# Heat-capacity limit on vapour-condensation drying

In vapour-condensation drying a cold plate is placed in a saturated vapour, and the liquid that condenses on it rinses its faces. Each gram that condenses gives its latent heat to the plate, and condensation stops once the plate has reached the vapour temperature. The heat capacity of the plate therefore limits the supply of rinse liquid.

## 1. Premises and conventions

- **P1.** The plate has thickness $d$, constant density $\rho_s$ and constant specific heat $c_s$. At $t=0$ it is dry and at the uniform temperature $T_0$.
- **P2.** Both faces see the same pure, saturated vapour, at constant pressure and at the temperature $T_v>T_0$. The liquid surface is at $T_v$. The latent heat $L$ is the specific enthalpy of the vapour minus that of the liquid, both at $T_v$.
- **P3.** The plate exchanges heat with the condensate on its faces and with nothing else: no radiation, no support, no flux through the edges.
- **P4.** The liquid has constant density $\rho_l$, specific heat $c_l$ and thermal conductivity $k_l$. Kinetic, gravitational and surface energies and viscous heating are left out of the energy balance.

Temperatures are written as deficits below the vapour temperature:

$$\theta=T_v-T,\qquad \Delta T=T_v-T_0 .$$

Masses, heats and heat capacities are counted per unit face area, as averages over the two faces. The heat capacity is then that of a half-plate of thickness $a=d/2$:

$$C=\rho_s c_s a=\tfrac12\rho_s c_s d .$$

In Sections 2 to 6 the films on the two faces are taken to be alike. By symmetry no heat then crosses the midplane, and each face serves one half-plate.

The net mass condensed up to time $t$ is $m(t)$. It includes liquid that has since drained off. Its limit for $t\to\infty$ is $m_\infty$.

The statement to be shown is

$$m(t)\le m_*,\qquad m_*=\frac{C\,\Delta T}{L}=\frac{\rho_s c_s d\,(T_v-T_0)}{2L}. \tag{1}$$

## 2. The smallest model: one node and one film

Three further premises define the model.

- The plate is a single node with one deficit $\theta(t)$.
- The condensate stays where it forms, as a uniform film of thickness $\delta=m/\rho_l$.
- The film stores no heat ($c_l=0$). Its temperature profile is then linear, and it conducts the flux $q=k_l\theta/\delta$.

The flux $q$ is released by condensation at the liquid surface and absorbed by the plate:

$$C\frac{d\theta}{dt}=-q,\qquad L\frac{dm}{dt}=q,\qquad \theta(0)=\Delta T,\quad m(0)=0. \tag{2}$$

### Conserved quantity

Add the two equations. The flux cancels, and

$$C\theta+Lm=C\,\Delta T,\qquad\text{or}\qquad m=m_*\left(1-\frac{\theta}{\Delta T}\right). \tag{3}$$

In the $(\theta,m)$ plane the state moves on the straight line from $(\Delta T,0)$ towards $(0,m_*)$. The flux law sets the speed along this line and has no part in the position of its end.

### Closed-form solution

Put $u=m/m_*$ and $\delta_*=m_*/\rho_l$. Then $\delta=\delta_*u$ and, by (3), $\theta=\Delta T\,(1-u)$. The second of equations (2) becomes

$$\tau\frac{du}{dt}=\frac{1-u}{u},\qquad \tau=\frac{C\delta_*}{k_l}=\frac{C^2\Delta T}{\rho_l k_l L}. \tag{4}$$

The time $\tau$ is the heat capacity of the half-plate times the thermal resistance of the final film. Separate the variables, using $u/(1-u)=-1+1/(1-u)$:

$$\frac{t}{\tau}=-u-\ln(1-u). \tag{5}$$

The right side rises monotonically from $0$ to $\infty$ as $u$ goes from $0$ to $1$. Hence $m<m_*$ at every finite time, and $m_\infty=m_*$. The model obeys the bound (1) and attains it in the limit.

To invert (5), set $v=u-1$, which lies between $-1$ and $0$. Then $ve^{v}=-e^{-1-t/\tau}$, and

$$m(t)=m_*\left[1+W_0\!\left(-e^{-1-t/\tau}\right)\right], \tag{6}$$

where $W_0$ is the branch of the Lambert function with $W_0\ge-1$.

### Early and late times

Expanding (5) gives $t/\tau=u^2/2+u^3/3+\dots$ The first term alone yields

$$\delta_{\rm iso}(t)=\delta_*\sqrt{\frac{2t}{\tau}}=\sqrt{\frac{2k_l\,\Delta T\,t}{\rho_l L}} .$$

The heat capacity has cancelled: this is the film on a plate held at $T_0$, and it grows without limit. All terms of the series are positive, so $\delta<\delta_{\rm iso}$ for $t>0$. At $t=\tau/2$ the plate held at $T_0$ has collected $m_*$, whereas the freely warming plate has collected 0.698 of $m_*$.

For late times write (5) as $1-u=e^{-u-t/\tau}$. As $u\to1$ the remainder approaches $e^{-1-t/\tau}$, so the final approach is exponential with time constant $\tau$.

### Mean warming time

To compare models, let $\bar\theta$ be the deficit averaged over the plate, and define

$$\bar t=\int_0^\infty\frac{\bar\theta(t)}{\Delta T}\,dt. \tag{7}$$

Here $\bar\theta/\Delta T=1-u$, and (4) gives $(1-u)\,dt=\tau u\,du$. Therefore $\bar t=\tau/2$.

## 3. Numbers for a photomask plate

Take a plate of thickness 6.35 mm that starts at 295 K. A model solid stands for the quartz glass of a photomask, and a model fluid stands for isopropanol. All their properties are assumed round values, so every numerical result below belongs to the model.

| Assumed parameter | Value |
|---|---|
| Plate density $\rho_s$ | 2200 kg/m³ |
| Plate specific heat $c_s$ | 750 J/(kg K) |
| Plate conductivity $k_s$ (from Section 4 on) | 1.4 W/(m K) |
| Vapour temperature $T_v$ | 355 K |
| Latent heat $L$ | 660 kJ/kg |
| Liquid density $\rho_l$ | 730 kg/m³ |
| Liquid conductivity $k_l$ | 0.13 W/(m K) |
| Liquid specific heat $c_l$ (from Section 6 on) | 3000 J/(kg K) |

The initial deficit is 60 K and the half-plate has $C=$ 5.24 kJ/(m² K). It can take up $C\Delta T=$ 314 kJ/m². The limit (1) is

$m_*=$ 0.476 kg/m² on each face.

This is a film of thickness $\delta_*=$ 0.652 mm, and the time scale is $\tau=$ 26.3 s. The table follows from (5), with $T=T_0+u\,\Delta T$ and $q=k_l\Delta T(1-u)/(\delta_*u)$.

| $m/m_*$ | $t$ (s) | $\delta$ (mm) | $T$ (K) | $q$ (kW/m²) |
|---|---|---|---|---|
| 0.25 | 0.991 | 0.163 | 310.0 | 35.9 |
| 0.5 | 5.08 | 0.326 | 325.0 | 12.0 |
| 0.9 | 36.9 | 0.587 | 349.0 | 1.33 |
| 0.99 | 95.0 | 0.646 | 354.4 | 0.121 |

The flux falls for two reasons: the film thickens and the deficit shrinks. After the time in the last row, an exposure of any length adds at most 4.76 g/m².

## 4. Two nodes: a gradient inside the plate

Cut the half-plate into two layers of thickness $a/2$ and heat capacity $C/2$. Node 1 is the centre of the outer layer and node 2 the centre of the inner layer. Keep $c_l=0$, and replace the growing film by a constant conductance $h$ between the vapour and the face.

The nodes are $a/2$ apart, and node 1 lies $a/4$ below the face. With the plate conductivity $k_s$, the conductances from node to node and from vapour to node 1 are

$$G=\frac{2k_s}{a},\qquad H=\left(\frac1h+\frac{a}{4k_s}\right)^{-1}.$$

The balances are

$$\frac C2\frac{d}{dt}\begin{pmatrix}\theta_1\\ \theta_2\end{pmatrix}=-K\begin{pmatrix}\theta_1\\ \theta_2\end{pmatrix},\qquad K=\begin{pmatrix}H+G&-G\\-G&G\end{pmatrix},\qquad L\frac{dm}{dt}=H\theta_1, \tag{8}$$

with $\theta_1=\theta_2=\Delta T$ at $t=0$. Add the three equations. Both conductances cancel, and (3) returns with $\bar\theta=(\theta_1+\theta_2)/2$ in place of $\theta$.

The matrix $K$ has trace $H+2G$ and determinant $HG$. Its eigenvalues, multiplied by $2/C$, are the decay rates

$$\lambda_\pm=\frac{H+2G\pm S}{C},\qquad S=\sqrt{H^2+4G^2}.$$

Both are positive, since $S<H+2G$. Thus $\bar\theta$ is a sum of two decaying exponentials, and

$$\frac{m}{m_*}=1-w_-e^{-\lambda_-t}-w_+e^{-\lambda_+t}. \tag{9}$$

The condition $m(0)=0$ requires $w_-+w_+=1$. The initial flux $H\Delta T$ requires $w_-\lambda_-+w_+\lambda_+=H/C$. Solving,

$$w_\pm=\frac12\left(1\mp\frac{2G}{S}\right).$$

Both weights are positive, since $S>2G$. So $m$ rises monotonically to $m_*$ for any positive $H$ and $G$. The conductances fix the rates and the division of $m_*$ between the two modes, and they leave the sum unchanged.

Integrating (8) over all time gives $\int\theta_1\,dt=C\Delta T/H$ and $\int(\theta_2-\theta_1)\,dt=C\Delta T/(2G)$. The mean warming time is therefore

$$\bar t=\frac CH+\frac{C}{4G}=C\left(\frac1h+\frac{3a}{8k_s}\right). \tag{10}$$

With an assumed $h=$ 1000 W/(m² K), the model plate has $G=$ 882 W/(m² K) and $H=$ 638 W/(m² K). Its rates and weights are tabulated in the next section.

## 5. The continuous plate

Keep the constant $h$ and $c_l=0$, and measure $x$ from the midplane. The deficit obeys

$$\rho_sc_s\,\partial_t\theta=k_s\,\partial_x^2\theta,\qquad \partial_x\theta\big|_{0}=0,\qquad -k_s\,\partial_x\theta\big|_{a}=h\,\theta(a,t)=L\frac{dm}{dt}. \tag{11}$$

Integration over $x$ gives $C\,d\bar\theta/dt=-L\,dm/dt$, which is (3) once more.

With $\xi=x/a$, the modes are $\cos\mu_n\xi$. The $\mu_n$ are the positive roots of $\mu\tan\mu=\mathrm{Bi}$, where $\mathrm{Bi}=ha/k_s$ is the Biot number. The decay rates are $\lambda_n=k_s\mu_n^2/(\rho_sc_sa^2)$. Expand the uniform initial deficit in these orthogonal modes and average over the plate:

$$\frac{m}{m_*}=1-\sum_{n=1}^\infty w_ne^{-\lambda_nt},\qquad w_n=\frac{\left(\int_0^1\cos\mu_n\xi\,d\xi\right)^2}{\int_0^1\cos^2\mu_n\xi\,d\xi}=\frac{2\,\mathrm{Bi}^2}{\mu_n^2\left(\mu_n^2+\mathrm{Bi}^2+\mathrm{Bi}\right)}. \tag{12}$$

The modes of this regular Sturm–Liouville problem are complete. Parseval's identity for the constant function then gives $\sum w_n=1$, the counterpart of $w_-+w_+=1$.

The total also follows without the modes. Put $\Theta(x)=\int_0^\infty\theta\,dt$. Integrating (11) over time gives $k_s\Theta''=-\rho_sc_s\Delta T$ with the same boundary conditions, so

$$\Theta(x)=\frac{C\Delta T}{h}+\frac{\rho_sc_s\Delta T}{2k_s}\left(a^2-x^2\right).$$

The heat that has crossed the face is $h\,\Theta(a)=C\Delta T$, and hence $m_\infty=m_*$. The average of $\Theta/\Delta T$ over the plate is

$$\bar t=C\left(\frac1h+\frac{a}{3k_s}\right). \tag{13}$$

For the model plate $\mathrm{Bi}=$ 2.27, and the modes compare as follows.

| Mode | Two nodes: rate (1/s) | Two nodes: weight | Continuous: rate (1/s) | Continuous: weight |
|---|---|---|---|---|
| First | 0.100 | 0.970 | 0.104 | 0.958 |
| Second | 0.817 | 0.0298 | 1.15 | 0.0359 |
| Third | none | none | 3.68 | 0.00460 |

By (10) and (13), the two-node model overestimates $\bar t$ by $Ca/(24k_s)$, here 0.495 s. Its final mass is the same as that of the continuous plate.

## 6. One node with condensate that carries heat

Now let $c_l>0$. Liquid that leaves below $T_v$ has given up more than $L$ per unit mass, so less of it is needed to warm the plate.

Take one node and a constant conductance, so that the plate receives the flux $h\theta$ and $\theta=\Delta T\,e^{-ht/C}$. By (7), $\bar t=C/h$. Let the film hold no mass, and let each element of condensate leave at once with the deficit $\beta\theta$, where $\beta$ is a constant with $0<\beta\le1$. Two choices:

- The liquid leaves at the plate temperature: $\beta=1$.
- The liquid leaves as a laminar film with constant viscosity, no slip at the plate, no shear at its surface and a linear temperature profile. With $\eta$ the distance from the plate divided by the film thickness, a uniform driving force gives a velocity proportional to $2\eta-\eta^2$. The local deficit is $\theta(1-\eta)$, and its flow-weighted mean gives

$$\beta=\frac{\int_0^1(2\eta-\eta^2)(1-\eta)\,d\eta}{\int_0^1(2\eta-\eta^2)\,d\eta}=\frac{1/4}{2/3}=\frac38 .$$

A mass $dm$ releases $(L+\beta c_l\theta)\,dm$, and the plate takes all of it:

$$-C\,d\theta=(L+\beta c_l\theta)\,dm,\qquad m=\frac{C}{\beta c_l}\ln\frac{L+\beta c_l\Delta T}{L+\beta c_l\theta}. \tag{14}$$

Introduce the Jakob number $J=c_l\Delta T/L$ and let $\theta\to0$:

$$m_\infty=m_*\,\frac{\ln(1+\beta J)}{\beta J}. \tag{15}$$

Integrate the inequalities $1-y<1/(1+y)<1$ over $y$ from $0$ to $\beta J$. This gives

$$1-\frac{\beta J}{2}<\frac{m_\infty}{m_*}<1 .$$

The bound (1) holds, the fractional shortfall is less than $\beta J/2$, and $m_\infty\to m_*$ as $c_l\to0$.

For the model fluid $J=$ 0.273. The shortfall is 4.79 % for $\beta=3/8$ and 11.6 % for $\beta=1$.

## 7. The general statement

Drop the nodes and the flux laws, and keep P1 to P4. The film may be uneven, may differ between the faces and may flow, and the temperature may vary in all directions. Quantities per unit area are averages over the two faces.

Measure enthalpy from the state in which plate and liquid are at $T_v$. Vapour then has the specific enthalpy $L$, and liquid with deficit $\theta$ has $-c_l\theta$. Define three heat deficits per unit face area:

- $Q_s=C\bar\theta$ for the plate;
- $Q_f$, the integral of $\rho_lc_l\theta$ over the liquid on the face;
- $Q_d=\int c_l\theta\,dm_d$ for the liquid that has drained, where $m_d$ is the drained mass and $\theta$ is its deficit on leaving.

Plate and film together have the enthalpy $-Q_s-Q_f$. Condensation brings in $L\,dm$, and drainage carries out $-dQ_d$. The first law for an open system at constant pressure reads

$$d(-Q_s-Q_f)=L\,dm+dQ_d .$$

At $t=0$, $Q_s=C\Delta T$ and $Q_f=Q_d=m=0$. Integration gives

$$L\,m=C\,\Delta T-Q_s-Q_f-Q_d. \tag{16}$$

The deficit obeys the heat equation without sources in the plate, and the same equation with advection in the liquid. Temperature and heat flux are continuous at the faces. The initial value is $\Delta T$, the value on the liquid surface is $0$, and no heat is conducted through any other boundary. By the maximum principle, $0\le\theta\le\Delta T$ everywhere.

**Upper bound.** All three deficits in (16) are non-negative, so $m\le m_*$ at all times. This proves (1). The proof does not need $c_l=0$: the heat deficit of the condensate can lower $m$ and cannot raise it.

**Equality.** Suppose the exposure lasts until plate and film have reached $T_v$. Then $Q_s=Q_f=0$, and

$$m_\infty=m_*-\frac{Q_d}{L}. \tag{17}$$

The limit is attained if and only if $Q_d=0$. This is so when $c_l=0$, when the liquid leaves at $T_v$, or when none leaves. A film that stays on the plate thus ends at $m_*$ whatever its specific heat, because it returns to the temperature at which it formed.

**Lower bound.** The drained mass cannot exceed the condensed mass, and its deficit cannot exceed $\Delta T$. So $Q_d\le c_l\Delta T\,m_\infty$, and (17) gives, for a completed exposure,

$$\frac{m_*}{1+J}\le m_\infty\le m_* . \tag{18}$$

### The models against the general statement

Equation (3) is (16) with $Q_f=Q_d=0$. The model of Section 6 has $Q_f=0$ and, at the end,

$$Q_d=\int_0^{\Delta T}\frac{\beta c_l\theta\,C\,d\theta}{L+\beta c_l\theta}=C\Delta T\left[1-\frac{\ln(1+\beta J)}{\beta J}\right].$$

Inserted in (17), this reproduces (15).

| Model | $m_\infty/m_*$ | $m_\infty$ (kg/m²) | $\bar t$ (s) |
|---|---|---|---|
| One node, growing film, $c_l=0$ | 1 | 0.476 | 13.1 |
| Two nodes, constant $h$, $c_l=0$ | 1 | 0.476 | 9.69 |
| Continuous plate, constant $h$, $c_l=0$ | 1 | 0.476 | 9.20 |
| One node, draining, $\beta=3/8$ | 0.952 | 0.453 | 5.24 |
| One node, draining, $\beta=1$ | 0.884 | 0.421 | 5.24 |
| General range (18) | 0.786 to 1 | 0.374 to 0.476 | not fixed |

The first three rows differ in their transport and their warming times, and they agree in the final mass. The next two lie inside the range (18).

Each curve of $m(t)$ for a freely warming plate levels off at or below $m_*$, whereas the curve for a plate held at $T_0$ crosses $m_*$ at $t=$ 13.1 s and keeps rising. The curves are drawn for the photomask plate with $\Delta T=$ 60 K, and with $h=$ 1000 W/(m² K) where the conductance is constant. The growing film (6) and the continuous plate (12) approach the same limit at different speeds, while the draining model (14) with $\beta=1$ ends at 0.884 of $m_*$, between the two bounds of (18).

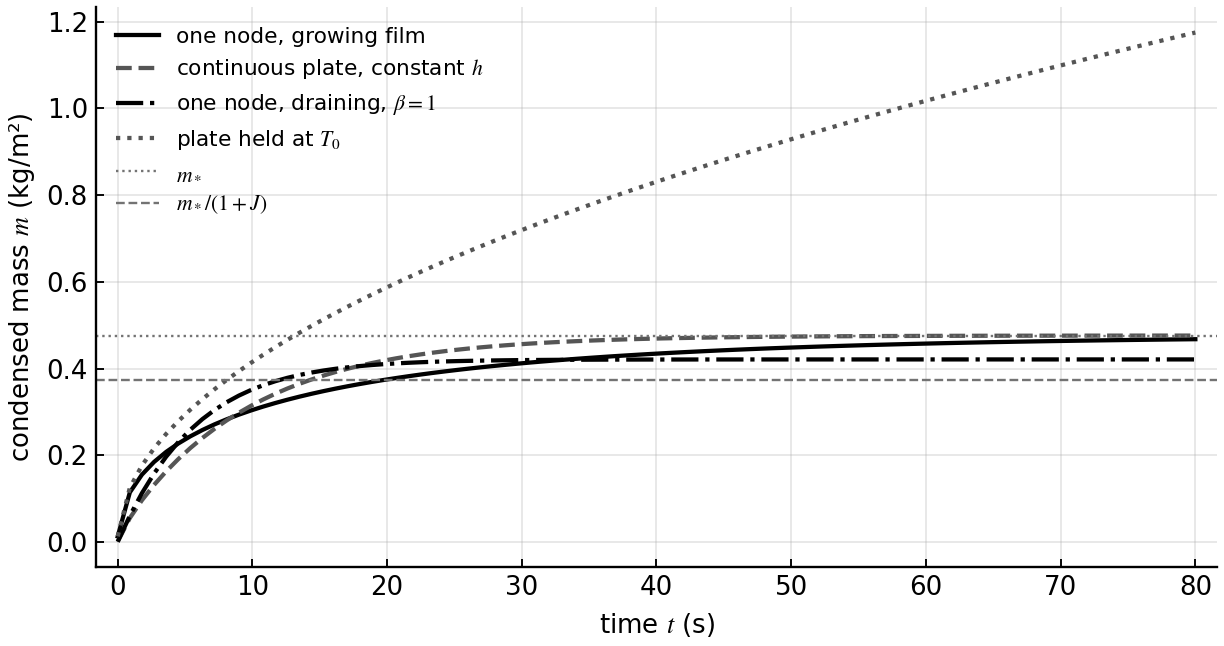

## 8. Consequences

**Total supply.** A square plate of side $\ell$ collects at most $2\ell^2m_*$ on its two faces. This is its whole heat capacity times $\Delta T/L$. For $\ell=$ 152 mm the model plate collects at most 22.0 g, or 30.1 cm³ of liquid.

**Thickness.** The limit $m_*$ is proportional to $d$, and the time $\tau$ of (4) is proportional to $d^2$. A wafer of the same model solid, 0.775 mm thick, has $m_*=$ 0.0581 kg/m² and $\tau=$ 0.392 s. The photomask plate has 8.19 times its supply per unit area.

**Required dose.** Suppose a rinse calls for a condensed mass $m_r$ per unit face area, averaged over the two faces. By (1), a necessary condition is

$$d\,(T_v-T_0)\ge\frac{2Lm_r}{\rho_sc_s}. \tag{19}$$

Take $m_r=$ 0.1 kg/m². The photomask plate must then start at or below 342.4 K. A plate that starts at 295 K must be at least 1.33 mm thick. The thin wafer fails this condition, so under P1 to P4 no exposure time and no film conductance can supply the dose. For the photomask plate the lower bound in (18) exceeds $m_r$, so a completed exposure supplies the dose however the film drains.